# Collapse of weights in reweighted optimisation

## Premises and conventions

A trial function $\Psi_p(x)$ depends on real parameters $p=(p_1,p_2,\dots)$, and $x$ runs over a finite set of lattice configurations. $\Psi_p$ is smooth in $p$, and its zeros do not depend on $p$. Configurations with $\Psi_p(x)=0$ are left out. A sample $x_1,\dots,x_N$ is drawn independently from

$$\pi_p(x)=\frac{|\Psi_p(x)|^2}{\sum_{x'}|\Psi_p(x')|^2}.$$

The symbols $\mathbb E$ and $\operatorname{var}$ denote mean and variance under $\pi_p$. In correlated sampling the same configurations serve for the changed parameters $p+\delta p$, with weights

$$w(x)=\left|\frac{\Psi_{p+\delta p}(x)}{\Psi_p(x)}\right|^2 .$$

With $w_i=w(x_i)$, the effective number of configurations in the sample is

$$\hat N_{\rm eff}=\frac{\left(\sum_i w_i\right)^2}{\sum_i w_i^2}.$$

It equals $N$ for equal weights. Because the weights are positive, $\sum_i w_i^2\le(\sum_i w_i)^2$, so $\hat N_{\rm eff}\ge 1$. By the law of large numbers, $\hat N_{\rm eff}/N$ tends for $N\to\infty$ at fixed $\delta p$ to the population ratio

$$r=\frac{(\mathbb E w)^2}{\mathbb E w^2},\qquad N_{\rm eff}=Nr .$$

The hat distinguishes the sample quantity from the population quantity.

## Small parameter changes

Define the logarithmic derivatives and their covariance matrix,

$$O_k(x)=\frac{\partial\ln|\Psi_p(x)|}{\partial p_k},\qquad S_{kl}=\mathbb E[O_kO_l]-\mathbb E[O_k]\,\mathbb E[O_l].$$

A Taylor expansion of $\ln w=2\ln|\Psi_{p+\delta p}|-2\ln|\Psi_p|$ gives

$$\ln w=2\sum_k\delta p_k\,O_k+\mathcal O(|\delta p|^2).$$

The variance of the linear term is a quadratic form in $S$, and its covariance with the remainder is of third order. Hence

$$\operatorname{var}(\ln w)=4\,\delta p^{T}S\,\delta p+\mathcal O(|\delta p|^3).$$

The ratio $r$ follows to the same order without any assumption about the distribution of the weights. From $\mathbb E w^2=(\mathbb E w)^2+\operatorname{var}(w)$,

$$\frac1r=1+\frac{\operatorname{var}(w)}{(\mathbb E w)^2}.$$

Since $w=1+2\sum_k\delta p_kO_k+\mathcal O(|\delta p|^2)$, the numerator is $4\,\delta p^TS\,\delta p+\mathcal O(|\delta p|^3)$ and the denominator is $1+\mathcal O(|\delta p|)$. Therefore

$$\ln r=-4\,\delta p^TS\,\delta p+\mathcal O(|\delta p|^3).$$

## Lognormal weights

To carry the exponent beyond small changes, a model for the distribution is needed. Let $\ln w$ be Gaussian with mean $\mu$ and variance $s^2$. Completing the square in the Gaussian integral gives, for real $a$,

$$\mathbb E w^a=\int_{-\infty}^{\infty}\frac{dy}{\sqrt{2\pi}\,s}\,e^{ay-(y-\mu)^2/(2s^2)}=e^{a\mu+a^2s^2/2}.$$

Setting $a=1$ and $a=2$,

$$r=\frac{e^{2\mu+s^2}}{e^{2\mu+2s^2}}=e^{-s^2}.$$

With the leading-order variance inserted for $s^2$,

$$\boxed{N_{\rm eff}=N\exp\!\left(-4\,\delta p^TS\,\delta p\right)}$$

To keep at least a fraction $\eta$ of the sample effective, with $0<\eta<1$, the change must satisfy $\delta p^TS\,\delta p\le\frac14\ln(1/\eta)$.

The sample must also be large enough to reveal this population value. The average of $w_i^2$ over $N$ independent configurations has relative variance

$$q=\frac1N\left[\frac{\mathbb E w^4}{(\mathbb E w^2)^2}-1\right]=\frac{e^{4s^2}-1}{N},$$

where the moment formula was used with $a=4$ and $a=2$. The corresponding expression for the average of $w_i$ is $(e^{s^2}-1)/N$, which is no larger. By Chebyshev's inequality, $q\ll1$ is sufficient for both averages to lie close to their means with high probability, and then $\hat N_{\rm eff}$ is close to $N_{\rm eff}$.

## Why the exponent grows with system size

Suppose first that a system consists of $R$ independent, identical parts and that $\Psi_p$ is a product over them. The weight is then a product of independent factors, and both moments factorise:

$$r=r_1^{\,R}.$$

The Cauchy–Schwarz inequality gives $r_1<1$ unless the weight of one part is constant. For a fixed parameter change, $r$ therefore decreases exponentially with $R$, whether or not the weights are lognormal.

The Gutzwiller function on a Hubbard lattice shows the same growth of the exponent for a state that is not a product over sites. Let

$$\Psi_g(x)=e^{-gD(x)}\,\Phi(x),\qquad D=\sum_i n_{i\uparrow}n_{i\downarrow},$$

where $D$ counts doubly occupied sites and $\Phi$ is a product of one Slater determinant per spin. The sample is drawn at $g=0$, and the parameter is changed to $g=\delta$. Then

$$w=e^{-2\delta D},\qquad \operatorname{var}(\ln w)=4\delta^2\operatorname{var}(D).$$

Here $\ln w$ is linear in $\delta$, so the variance formula has no higher-order remainder. What remains is to find $\operatorname{var}(D)$.

### The reference state

Take a square lattice with $L$ sites per side, $L$ even, and $M=L^2$ sites. The lattice constant is the unit of length. Each spin species has $M/2$ electrons. The orbitals are plane waves, periodic along $x$ and antiperiodic along $y$:

$$k_x=\frac{2\pi m}{L},\qquad k_y=\frac{(2n+1)\pi}{L},\qquad m,n=-\frac L2,\dots,\frac L2-1 .$$

For nearest-neighbour hopping with amplitude $-t$, $t>0$, the orbital energy is $-2t(\cos k_x+\cos k_y)$. With both components reduced to $[-\pi,\pi]$, it is negative for $|k_x|+|k_y|<\pi$. Equality is impossible, because in units of $\pi/L$ the left side is odd and the right side is even. The shift $k\to k+(\pi,\pi)$ maps the set of momenta onto itself and reverses the sign of the energy. Thus half of the orbitals have negative energy, and filling them defines $\Phi$ without degeneracy.

The one-particle density matrix for either spin is

$$G(x,y)=\frac1M\sum_{k\ {\rm occ}}e^{i(k_xx+k_yy)} .$$

It is real because the occupied set is symmetric under $k\to-k$. The empty orbitals contribute $(-1)^{x+y}G(x,y)$ to the corresponding sum over all momenta. Completeness therefore gives

$$\left[1+(-1)^{x+y}\right]G(x,y)=\delta_{x0}\delta_{y0}$$

for displacements $0\le x,y<L$. Hence $G(0,0)=1/2$, and $G$ vanishes at every other displacement with $x+y$ even.

### Variance of the double occupancy

Write $n_{i\sigma}=\frac12+m_{i\sigma}$. Since $\sum_i m_{i\sigma}=0$ at fixed particle number $M/2$,

$$D-\frac M4=\sum_i m_{i\uparrow}m_{i\downarrow}.$$

The two spin species are independent under $|\Phi|^2$, and $\mathbb E m_{i\sigma}=0$. Consequently $\mathbb E D=M/4$ and

$$\operatorname{var}(D)=\sum_{ij}C_{ij}^2,\qquad C_{ij}=\mathbb E[m_{i\sigma}m_{j\sigma}].$$

Wick's theorem for a Slater determinant gives $C_{ij}=-G_{ij}^2$ for $i\ne j$. For $i=j$, $m_{i\sigma}^2=\frac14$, so $C_{ii}=\frac14=G_{ii}^2$. In both cases $C_{ij}^2=G_{ij}^4$. Translation changes $G_{ij}$ at most by a sign, so

$$\operatorname{var}(D)=M\sum_{x,y=0}^{L-1}G(x,y)^4 .$$

This variance is bounded above and below by multiples of $M$. The term at zero displacement alone contributes $1/16$ to the sum. Parseval's theorem gives $\sum G^2=\frac12$, and positivity of the density matrix gives $G^2\le\frac14$. Thus $\sum G^4\le\frac18$ and

$$\frac M{16}\le\operatorname{var}(D)\le\frac M8 .$$

For lognormal weights this implies

$$e^{-\delta^2M/2}\le r\le e^{-\delta^2M/4}.$$

At fixed nonzero $\delta$, the effective fraction in the lognormal model is exponentially small in the number of sites.

### Closed form of the density matrix

Let $x+y$ be odd and $0<y<L$. For given $m$, the allowed values of $2n+1$ are the odd integers between $-(L-2|m|)$ and $L-2|m|$. Their geometric sum is

$$\sum_{k_y}e^{ik_yy}=\frac{\sin[(L-2|m|)\pi y/L]}{\sin(\pi y/L)}
=(-1)^{y+1}\frac{\sin(2\pi|m|y/L)}{\sin(\pi y/L)} .$$

The terms with $m$ and $-m$ are combined, and $2\cos\alpha\sin\beta=\sin(\beta+\alpha)+\sin(\beta-\alpha)$ is applied. For odd $q$, the geometric series gives

$$\sum_{m=1}^{L/2-1}\sin\frac{2\pi mq}{L}=\cot\frac{\pi q}{L}.$$

Using this with $q=y+x$ and $q=y-x$, and adding the cotangents, yields

$$G(x,y)=\frac{2(-1)^{y+1}\cos(\pi y/L)}{L^2\,\sin[\pi(y+x)/L]\,\sin[\pi(y-x)/L]} .$$

For $y=0$ and odd $x$, the $k_y$ sum is $L-2|m|$. The Fejér sum over $m$ then gives $G(x,0)=2/[L^2\sin^2(\pi x/L)]$, which agrees with the same formula. All terms of $\operatorname{var}(D)$ are now known.

### Status of the lognormal model

Let $c_n$ be the cumulants of $D$. The cumulants of $\ln w$ are $\kappa_n=(-2\delta)^nc_n$. The definition of $r$ gives, as an expansion in $\delta$,

$$\ln r=2\ln\mathbb E w-\ln\mathbb E w^2
=\sum_{n\ge2}\frac{2-2^n}{n!}\,\kappa_n
=-\kappa_2-\kappa_3-\frac7{12}\kappa_4-\dots$$

For the half-filled reference state, the odd terms vanish. Complementary minors of a unitary matrix have equal modulus, so the probability of an occupied set $A$ equals the squared minor of the empty orbitals on the complement of $A$. The empty orbitals are the occupied ones multiplied by $(-1)^{x+y}$, which leaves the modulus of a minor unchanged. Hence $A$ and its complement are equally probable. Complementing the down-spin occupation reverses $D-M/4$, whose distribution is therefore symmetric. It follows that

$$\ln r=-4\delta^2\operatorname{var}(D)-\frac{28}{3}\,\delta^4c_4+\mathcal O(\delta^6).$$

The lognormal model keeps the first term. If $c_4$ grows no faster than $M$ and $\delta$ is scaled as $M^{-1/2}$, the first term stays of order one and the second is of order $1/M$.

## The spurious decrease of the variance

Let $f_i=w_i/\sum_jw_j$, and let $E_i$ be the local energy $(H\Psi_{p+\delta p})(x_i)/\Psi_{p+\delta p}(x_i)$, taken as real. The reweighted sample variance is

$$V=\sum_if_i(E_i-\bar E)^2,\qquad \bar E=\sum_if_iE_i .$$

Expanding the square and using $\sum_if_i=1$ gives the pair form

$$V=\frac12\sum_{ij}f_if_j(E_i-E_j)^2 .$$

Let $\Delta$ be the largest difference between local energies in the sample. The terms with $i=j$ vanish, and $\sum_if_i^2=1/\hat N_{\rm eff}$. Hence

$$V\le\frac{\Delta^2}{2}\left(1-\frac1{\hat N_{\rm eff}}\right).$$

If one weight dominates, $\hat N_{\rm eff}\to1$. With $\Delta$ bounded, $V\to0$ whatever the population variance of the local energy may be. The decrease is then a property of the weights and is no evidence that $\Psi_{p+\delta p}$ approaches an eigenstate.

For the Gutzwiller function, the boundedness of $\Delta$ needs care. With the Hubbard Hamiltonian, a hop changes $D$ by $-1$, $0$ or $1$, so the ratio of Gutzwiller factors in the local energy is at most $e^\delta$ for $\delta\ge0$. On a fixed sample there is thus a constant $B$ with $|E_i|\le Be^\delta$.

Suppose that configuration 1 has the smallest $D$ in the sample and that every other configuration has at least $\ell\ge1$ more doubly occupied sites. Then $f_i\le e^{-2\delta\ell}$ for $i\ne1$. The weighted mean minimises the weighted squared deviation, so replacing $\bar E$ by $E_1$ gives an upper bound:

$$V\le\sum_{i\ne1}f_i(E_i-E_1)^2\le4B^2(N-1)\,e^{-2\delta(\ell-1)} .$$

For $\ell\ge2$, $V$ tends to zero as $\delta\to\infty$. Minimising $V$ on this fixed sample can then drive the parameter towards infinity. For $\ell=1$ the bound stays finite and does not establish a collapse of $V$, although $\hat N_{\rm eff}$ still tends to 1.

## Numerical illustration: two Hubbard lattices

Consider the half-filled reference state on lattices of 4 × 4 and 16 × 16 sites, each sampled with $N=$ 10000 independent configurations at $g=0$. The closed form of $G$ gives $\operatorname{var}(D)=$ 1.19 for the smaller lattice and 17.8 for the larger one.

The table applies the lognormal model to three changes $\delta$ of the Gutzwiller parameter. Its columns contain $s^2=4\delta^2\operatorname{var}(D)$, the population value $N_{\rm eff}=Ne^{-s^2}$, and the relative variance $q$ of the sample average of $w^2$.

| Lattice side $L$ | $\delta$ | $s^2$ | $N_{\rm eff}$ | $q$ |
|---:|---:|---:|---:|---:|
| 4 | 0.1 | 0.0475 | 9540 | 2.09 × 10⁻⁵ |
| 4 | 0.2 | 0.190 | 8270 | 1.14 × 10⁻⁴ |
| 4 | 0.4 | 0.760 | 4680 | 0.00199 |
| 16 | 0.1 | 0.712 | 4900 | 0.00163 |
| 16 | 0.2 | 2.85 | 579 | 8.91 |
| 16 | 0.4 | 11.4 | 0.112 | 6.30 × 10¹⁵ |

At $\delta=$ 0.4, the smaller lattice retains an effective fraction of 0.468, whereas the population value for the larger lattice lies below one configuration. Since $\hat N_{\rm eff}\ge1$, no sample of this size can reproduce that value. At $\delta=$ 0.2, the larger lattice already has $q>1$, so the Chebyshev criterion no longer guarantees a reliable estimate of the second moment.

The effective number $N_{\rm eff}$ in the lognormal model is plotted against $\delta$ for both lattices, with $N=$ 10000 held fixed. The curve for the larger lattice falls below one configuration at $\delta=$ 0.360, while the curve for the smaller lattice stays far above this limit over the whole range.

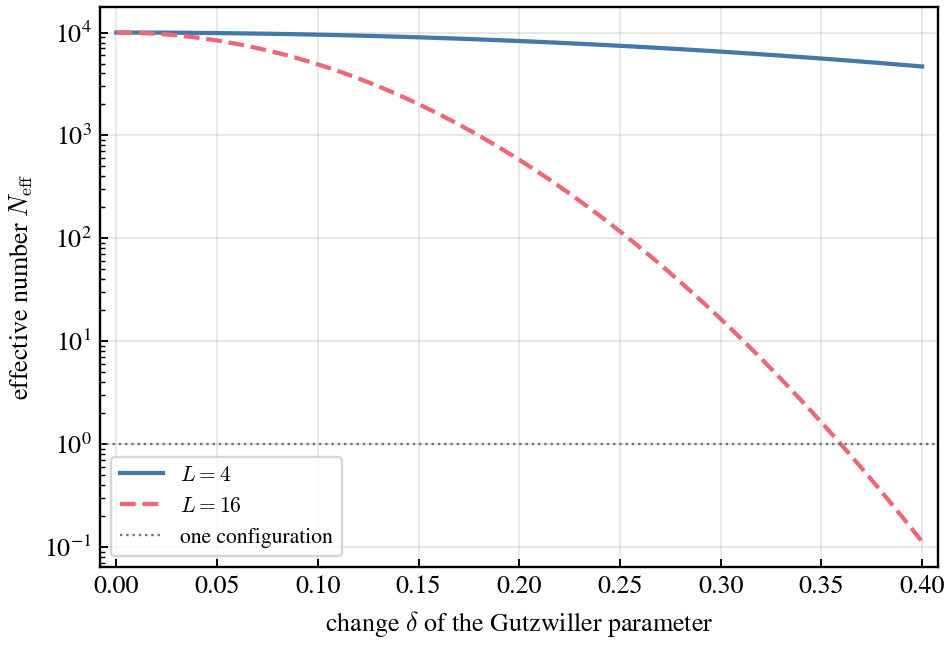

In the same model, half of the sample remains effective at

$$\delta_{1/2}=\sqrt{\frac{\ln2}{4\operatorname{var}(D)}} ,$$

which is 0.382 for the smaller lattice and 0.0986 for the larger one. The permitted change shrinks by a factor of 3.87 when the side grows by a factor of 4.00.